# Cooling of a nitrogen afterglow by wall losses

## The problem

**Lecturer:** A pulsed inductive discharge runs in nitrogen at a pressure $p$ = 3 mTorr and a gas temperature $T_g$ = 300 K. The chamber is a closed cylinder of radius $R$ = 20 cm and length $L$ = 15 cm. The ions are N$_2^+$, of mass $M$ = 28 amu. The afterglow starts at $t=0$ and lasts $t_{\rm off}$ = 30 µs. For its initial state we take assumed model values: an electron temperature $T_0$ = 4 eV and a density $n_0$ = 10¹⁷ m$^{-3}$. Electron temperatures are written in energy units, $m$ is the electron mass and $e$ is the elementary charge.

The model has four premises.

1. For $t\ge 0$ the plasma absorbs no power, and the walls are its sole sink of charged particles and of electron energy. In the volume there is no ionization, recombination or attachment, and the electrons exchange no energy with the gas.
2. The bulk is quasineutral, with a uniform density $n(t)$. The electrons stay Maxwellian at a uniform temperature $T_e(t)$ and obey the Boltzmann relation.
3. A presheath and a collisionless sheath separate the bulk from the wall. Both are thin, so that we count no particles or energy as stored in them, and both follow $T_e$ without delay. The ions are cold. The presheath accelerates them from rest, without collisions, to the Bohm speed $u_B=\sqrt{T_e/M}$.
4. The walls absorb every charged particle that reaches them and emit none. They float: the net current to each part of the wall is zero.

The tasks are these.

- (a) Find the sheath drop, the initial particle loss rate and the energy removed with each electron–ion pair.
- (b) Derive $T_e(t)$ and $n(t)$.
- (c) Find the time in which each of them halves. Give the temperature, the density, the ion impact energy and the ion flux at 5 µs, at 15 µs and at the end of the afterglow.
- (d) Find the energy delivered to the walls, and its division between ions and electrons.
- (e) Express the premises on volume losses, thin layers and cold ions as conditions on the data, and find what changes when the presheath drop is larger.

## (a) What leaves through the boundary

**Student:** I object to the premises already. The electrons give no energy to the gas, and the wall just removes some of them. If I take particles out of a gas, I have fewer particles. Why should those that remain be colder?

**Lecturer:** They would not be, if you removed a fair sample. We have to find out which electrons leave, and for that we need the barrier they must climb. Start with the ions. To reach the Bohm speed from rest, an ion must fall through a potential energy

$$\tfrac12 Mu_B^2=\tfrac12T_e .$$

That is the presheath drop. By the Boltzmann relation the density at the sheath edge is then $hn$, with $h=\exp(-1/2)$ = 0.607. The ion flux is conserved across the sheath, so the flux to the wall is

$$\Gamma_i=hn\sqrt{T_e/M}. \tag{1}$$

Write the potential drop across the sheath itself as $sT_e/e$, with a pure number $s$ still to be found. An electron going from the bulk to the wall meets the total barrier

$$W=\left(s+\tfrac12\right)T_e . \tag{2}$$

It gets across if its velocity $v$ normal to the wall exceeds $v_W=\sqrt{2W/m}$. The Maxwellian flux of such electrons is

$$\Gamma_e=n\sqrt{\frac{m}{2\pi T_e}}\int_{v_W}^{\infty}v\,\exp\left(-\frac{mv^2}{2T_e}\right)dv=n\sqrt{\frac{T_e}{2\pi m}}\,\exp\left(-\frac{W}{T_e}\right). \tag{3}$$

A floating wall requires $\Gamma_e=\Gamma_i$. The factor $\exp(-1/2)$ appears on both sides and cancels, which leaves

$$s=\frac12\ln\frac{M}{2\pi m}. \tag{4}$$

Here $M/m$ = 5.10 × 10⁴, so $s$ = 4.50. The initial sheath drop is 18.0 V, and the whole barrier is $W$ = 20.0 eV.

**Student:** That is at the start. Once the electrons cool, fewer of them can climb 20.0 eV, and the electron loss should choke itself off.

**Lecturer:** It would if the barrier stayed put. But the ions go on leaving, and zero current requires the electrons to leave at the same rate. Neither $T_e$ nor $n$ appears in (4). The barrier therefore shrinks in proportion to $T_e$, and $s$ is constant throughout the afterglow.

Now multiply the flux (1) by the wall area $A$ and divide by the number $nV$ of ions in the volume $V$. This gives the loss rate per particle,

$$\nu=h\,\frac{A}{V}\sqrt{\frac{T_e}{M}}=\nu_0\sqrt{\frac{T_e}{T_0}},\qquad \nu_0=h\,\frac{A}{V}\,u_{B0}, \tag{5}$$

where $u_{B0}$ is the Bohm speed at $T_0$. Put in the data.

**Student:** The volume is $V=\pi R^2L$ = 0.0188 m$^3$, and the area is $A=2\pi R^2+2\pi RL$ = 0.440 m$^2$. Hence $A/V$ = 23.3 m$^{-1}$. The Bohm speed is

$u_{B0}$ = (6.41 × 10⁻¹⁹ J / 4.65 × 10⁻²⁶ kg)$^{1/2}$ = 3710 m/s,

and the initial loss rate is

$\nu_0$ = 0.607 × 23.3 m$^{-1}$ × 3710 m/s = 5.25 × 10⁴ s$^{-1}$.

So $1/\nu_0$ = 19.0 µs. I still have not seen any cooling.

**Lecturer:** Look at the integrand in (3), and use the normal kinetic energy $\varepsilon=mv^2/2$ as the variable. Since $v\,dv=d\varepsilon/m$, the escaping flux is distributed as $\exp(-\varepsilon/T_e)$ for $\varepsilon>W$. Its mean normal energy, measured in the bulk, is

$$\langle\varepsilon\rangle=\frac{\int_W^\infty\varepsilon\exp(-\varepsilon/T_e)\,d\varepsilon}{\int_W^\infty\exp(-\varepsilon/T_e)\,d\varepsilon}=W+T_e .$$

The barrier does not select the two velocity components along the wall, so each adds its thermal share $T_e/2$. An escaping electron therefore takes from the bulk, on average,

$$\mathcal E=W+2T_e=\left(s+\tfrac52\right)T_e . \tag{6}$$

At $t=0$ this is 28.0 eV, whereas the average electron in the bulk has $\tfrac32T_0$ = 6 eV. The wall removes a sample much hotter than the population. The resulting fall in temperature is called diffusive cooling.

**Student:** You have left out the ions. Each one hits the wall with the energy $W$. Should we not add that to (6)?

**Lecturer:** It is in (6) already. The electron leaves the bulk with $W+2T_e$, gives $W$ to the electric field as it climbs, and arrives with $2T_e$. The ion starts at rest and takes $W$ from the same field as it falls. The wall receives $2T_e$ from the electron and $W$ from the ion, and the sum is what the electron took from the bulk. Adding $W$ again would count it twice.

## (b) The decay laws

**Lecturer:** With no sources, the balances of particles and of electron energy per unit volume are

$$\frac{dn}{dt}=-\nu n, \tag{7}$$

$$\frac{d}{dt}\left(\tfrac32nT_e\right)=-\left(s+\tfrac52\right)T_e\,\nu n . \tag{8}$$

**Student:** Then I cancel $n$ in (8) and get $\tfrac32\,dT_e/dt=-(s+\tfrac52)\nu T_e$.

**Lecturer:** You cannot take $n$ out of the derivative, because it changes too. Test your step on the fair sample, with $\tfrac32T_e$ removed per electron. It would predict cooling, and you argued yourself that there should be none. Use the product rule together with (7):

$$\frac{d}{dt}\left(\tfrac32nT_e\right)=\tfrac32n\frac{dT_e}{dt}-\tfrac32T_e\,\nu n .$$

The last term is the energy that the lost electrons would carry if they were average ones. What cools the rest is the excess over that, $(s+\tfrac52-\tfrac32)T_e=(1+s)T_e$ per electron. Thus

$$\tfrac32\frac{dT_e}{dt}=-(1+s)\,\nu T_e . \tag{9}$$

**Student:** So the temperature decays exponentially, at the rate $\tfrac23(1+s)\nu$.

**Lecturer:** That is the instantaneous rate, but by (5) it falls as the square root of the temperature. Put $\theta=T_e/T_0$. Equation (9) becomes

$$\frac{d\theta}{dt}=-\tfrac23(1+s)\,\nu_0\,\theta^{3/2},$$

and the density has dropped out. Now differentiate $\theta^{-1/2}$:

$$\frac{d}{dt}\,\theta^{-1/2}=-\tfrac12\,\theta^{-3/2}\frac{d\theta}{dt}=\tfrac13(1+s)\,\nu_0 .$$

The right side is a constant, which we call $a$. With $\theta=1$ at $t=0$ we have $\theta^{-1/2}=1+at$, or

$$\boxed{T_e(t)=\frac{T_0}{(1+at)^2},\qquad a=\frac{(1+s)\,\nu_0}{3}.} \tag{10}$$

**Student:** Then the loss rate is $\nu=\nu_0/(1+at)$, and I can integrate (7) directly:

$$\ln\frac{n}{n_0}=-\int_0^t\frac{\nu_0\,dt'}{1+at'}=-\frac{\nu_0}{a}\ln(1+at).$$

Since $\nu_0/a=3/(1+s)$, that gives

$$\boxed{n(t)=n_0\,(1+at)^{-3/(1+s)}.} \tag{11}$$

But these are two power laws in the same variable, caused by the same loss. Why should I think of one as fast and the other as slow?

**Lecturer:** Divide (9) by (7). The rate $\nu$ cancels:

$$\frac{d\ln T_e}{d\ln n}=\gamma\equiv\tfrac23(1+s),\qquad\text{so}\qquad \frac{T_e}{T_0}=\left(\frac{n}{n_0}\right)^{\gamma}. \tag{12}$$

At every instant the fractional rate of cooling is $\gamma$ times the fractional rate of particle loss. The temperature is the faster of the two when $s>\tfrac12$, and for our ions $\gamma$ = 3.67. The size of the chamber and the initial temperature set the time scale through $\nu_0$, but they do not enter (12). By the time half of the particles have gone, the temperature is down to $2^{-\gamma}$ of its initial value, which is 7.87%.

## (c) The numbers

**Student:** With $1+s$ = 5.50, I find

$a$ = 5.50 × 5.25 × 10⁴ s$^{-1}$ / 3 = 9.63 × 10⁴ s$^{-1}$,

so $1/a$ = 10.4 µs. The density exponent is $3/(1+s)$ = 0.545, against 2 for the temperature.

The temperature halves when $1+at=\sqrt2$, at the time

$t_T=(\sqrt2-1)/a$ = 0.414 × 10.4 µs = 4.30 µs.

The density halves when $1+at=2^{(1+s)/3}$, at the time

$t_n=\left(2^{(1+s)/3}-1\right)/a$ = 2.56 × 10.4 µs = 26.6 µs.

The ratio of these times is 6.19. That is not $\gamma$. Have I made a mistake?

**Lecturer:** No. The number $\gamma$ compares two rates at the same instant. The density needs the longer interval to halve, and during the additional time the plasma is colder and the loss is slower. That stretches the ratio beyond $\gamma$.

For the rest of (c), the ion impact energy is the barrier $W$ of (2), so it follows the temperature. The flux (1) is proportional to $n\sqrt{T_e}$. Therefore

$$W(t)=\frac{(s+\tfrac12)\,T_0}{(1+at)^2},\qquad \Gamma_i(t)=\Gamma_0\,(1+at)^{-(4+s)/(1+s)}, \tag{13}$$

where

$\Gamma_0=hn_0u_{B0}$ = 0.607 × 10¹⁷ m$^{-3}$ × 3710 m/s = 2.25 × 10²⁰ m$^{-2}$ s$^{-1}$.

Equations (10), (11) and (13) give these values for the model.

| $t$ (µs) | $1+at$ | $T_e$ (eV) | $n/n_0$ | $W$ (eV) | $\Gamma_i/\Gamma_0$ |
|---|---|---|---|---|---|
| 0 | 1 | 4 | 1 | 20.0 | 1 |
| 5 | 1.48 | 1.82 | 0.807 | 9.11 | 0.545 |
| 15 | 2.45 | 0.669 | 0.614 | 3.35 | 0.251 |
| 30 | 3.89 | 0.264 | 0.477 | 1.32 | 0.123 |

At the end of the afterglow the temperature has fallen to 6.61% of its initial value. The density is still 4.77 × 10¹⁶ m$^{-3}$, which is 47.7% of its initial value.

**Student:** That looks like too much plasma. The afterglow lasts 1.58 times the loss time $1/\nu_0$. I would have expected the surviving fraction to be $\exp(-\nu_0t_{\rm off})$ = 0.207.

**Lecturer:** Your estimate keeps the Bohm speed at its initial value. By the end that speed has fallen to 954 m/s, and the loss time $1/\nu$ has grown to 74.0 µs. The electrons drive the ions out, so as they cool the outflow slows. For the same reason the last column falls faster than the density column: the flux has dropped to 12.3% because there are fewer ions and because they leave more slowly.

How soon does the cooling hold back the loss of plasma? The plot shows the temperature (10), the density (11) and the ion flux (13) as fractions of their initial values, for $s$ = 4.50 and $\nu_0$ = 5.25 × 10⁴ s$^{-1}$, together with your estimate $\exp(-\nu_0t)$. The density starts out along your exponential, but the temperature has halved after only 4.30 µs, and the density stays increasingly far above the estimate and does not halve until 26.6 µs.

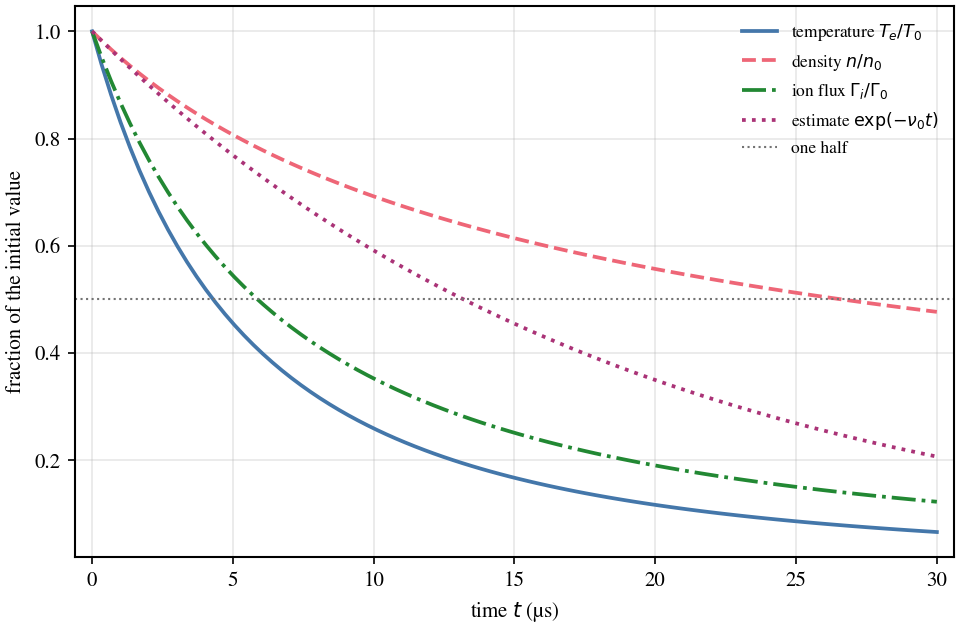

## (d) The energy delivered to the walls

**Student:** Then I doubt the energy balance. Each pair removes 7.00 times $T_e$, and each electron owns $\tfrac32T_e$. More than half of the pairs leave. At that price they carry off more energy than the plasma ever had.

**Lecturer:** You are charging every pair the initial price. The price is proportional to the temperature at the moment of leaving, and (12) gives that temperature as a function of the density that remains. The energy delivered while the density falls from $n_0$ to $n$ is

$$Q=V\int_n^{n_0}\left(s+\tfrac52\right)T_0\left(\frac{n'}{n_0}\right)^{\gamma}dn'=\frac{s+\tfrac52}{\gamma+1}\,Vn_0T_0\left[1-\left(\frac{n}{n_0}\right)^{\gamma+1}\right].$$

Now $\gamma+1=\tfrac23(s+\tfrac52)$, so the fraction in front is $\tfrac32$, and

$$Q=\tfrac32V\,(n_0T_0-nT_e). \tag{14}$$

This is the decrease in the thermal energy of the electrons. It stays below the initial store, which is

$\tfrac32Vn_0T_0$ = $\tfrac32$ × 0.0188 m$^3$ × 10¹⁷ m$^{-3}$ × 6.41 × 10⁻¹⁹ J = 1.81 mJ.

By $t_{\rm off}$ the walls have received $Q$ = 1.75 mJ, or 96.9% of it.

**Student:** And each pair divides its energy in the fixed proportion $W:2T_e$. So the ions deliver the fraction $(s+\tfrac12)/(s+\tfrac52)$ = 0.714 of the total, which is 1.25 mJ, and the electrons deliver 0.501 mJ. Most of the electrons' thermal energy reaches the wall as ion impact energy.

## (e) What the premises require

**Student:** I have a more serious objection. In a steady discharge, ionization balances the wall loss. It does not stop at the instant the power goes off, since the electrons are still hot. How can premise 1 hold from $t=0$?

**Lecturer:** The derivation does not require $t=0$ to be the instant of switching. It requires the premises to hold from $t=0$ onward, with $T_0$ and $n_0$ the values at that time. Move the origin to any later time $t_1$ and write $t=t_1+t'$. Then

$$1+at=(1+at_1)(1+a't'),\qquad a'=\frac{a}{1+at_1}=\frac{(1+s)\,\nu(t_1)}{3}.$$

So (10) and (11) keep their form, with the state at $t_1$ as the initial state. You may start the clock at any time after which the rates of ionization, recombination and attachment per electron are small compared with $\nu$, provided the energy lost in the volume is small as well.

**Student:** Small compared with what? We have not used the pressure at all, and the chamber is full of molecules.

**Lecturer:** The pressure enters in this condition. The ideal gas law gives

$n_g=p/(k_BT_g)$ = 0.400 Pa / 4.14 × 10⁻²¹ J = 9.66 × 10¹⁹ m$^{-3}$.

Let $n_gK$ be the net power that one electron loses to the gas. The coefficient $K$ is the sum, over the kinds of collision, of the rate coefficient times the energy transferred. This adds a term $-n_gK$ to the right side of (9), so the wall term dominates when

$$|K|\ll K_*=\frac{(1+s)\,\nu T_e}{n_g}=\frac{(1+s)\,\nu_0T_0}{n_g\,(1+at)^3}. \tag{15}$$

At the start $K_*$ = 1.20 × 10⁻¹⁴ eV m$^3$ s$^{-1}$, and at $t_{\rm off}$ it is 2.03 × 10⁻¹⁶ eV m$^3$ s$^{-1}$. At a given electron temperature the bound is inversely proportional to the gas density. Our data include no value of $K$, so (15) is a condition on the gas, and the numbers we have found belong to the wall-loss model.

**Student:** What about the thin sheath? The density falls, so the sheath should swell.

**Lecturer:** With $s$ fixed, the sheath thickness scales with the Debye length, and that contains the temperature too:

$$\lambda_D=\sqrt{\frac{\epsilon_0T_e}{ne^2}}=\lambda_{D0}\,(1+at)^{-1+1/\gamma}.$$

Since $\gamma>1$, it shrinks. It goes from 0.0470 mm to 0.0175 mm, and so stays below a thousandth of the chamber length.

For the presheath, the demand is that it follow the temperature. If its thickness is $d$, the ions cross it on the time scale $d/u_B$. The fractional change of $T_e$ in that time is $\gamma\nu d/u_B=\gamma hdA/V$, which is independent of time. It is small when

$$d\ll\frac{V}{\gamma hA},$$

and the length on the right is 1.93 cm. Premise 3 thus asks for a presheath much thinner than this, which is a stronger demand than being thin compared with the chamber.

Finally, if the ions are at the gas temperature, calling them cold requires $T_e\gg k_BT_g$. The ratio $T_e/(k_BT_g)$ falls from 155 to 10.2 during our afterglow. By (10) it would reach 1 at $t=\left(\sqrt{T_0/k_BT_g}-1\right)/a$ = 119 µs, so the cold-ion premise restricts the solution to times well before that.

**Student:** One more. Suppose the ions do collide in the presheath, so that a larger drop is needed to bring them to the Bohm speed. Then $h$ is smaller. Can I just put the smaller $h$ into $\nu_0$?

**Lecturer:** You must change the barrier as well, because the Boltzmann relation ties the two together. Keep the other premises, and let the edge density be $hn$ with a constant $h\le\exp(-1/2)$. The presheath drop is then $T_e\ln(1/h)$, and

$$W=\left[s+\ln(1/h)\right]T_e .$$

The factor $h$ again cancels between (1) and (3), so the sheath drop (4) is unchanged. An escaping electron still removes $W+2T_e$, whatever the ion later does with its share. The excess over $\tfrac32T_e$ is now $bT_e$, with

$$b=s+\tfrac12+\ln(1/h).$$

The steps from (9) to (12) go through with $b$ in place of $1+s$:

$$T_e=\frac{T_0}{(1+at)^2},\qquad n=n_0\,(1+at)^{-3/b},\qquad a=\frac{b\,\nu_0}{3},\qquad \gamma=\frac{2b}{3}.$$

For $h=\exp(-1/2)$ you recover $b=1+s$. Try an assumed value $h$ = 0.3.

**Student:** Then $\nu_0$ = 2.60 × 10⁴ s$^{-1}$, $b$ = 6.21 and $a$ = 5.38 × 10⁴ s$^{-1}$. At $t_{\rm off}$ I get $T_e$ = 0.586 eV and $n/n_0$ = 0.629. Both decays are slower than before, because the outflow is smaller. But each escaping electron has climbed a higher barrier, so the ratio of the cooling rate to the particle loss rate rises, from $\gamma$ = 3.67 to $\gamma$ = 4.14.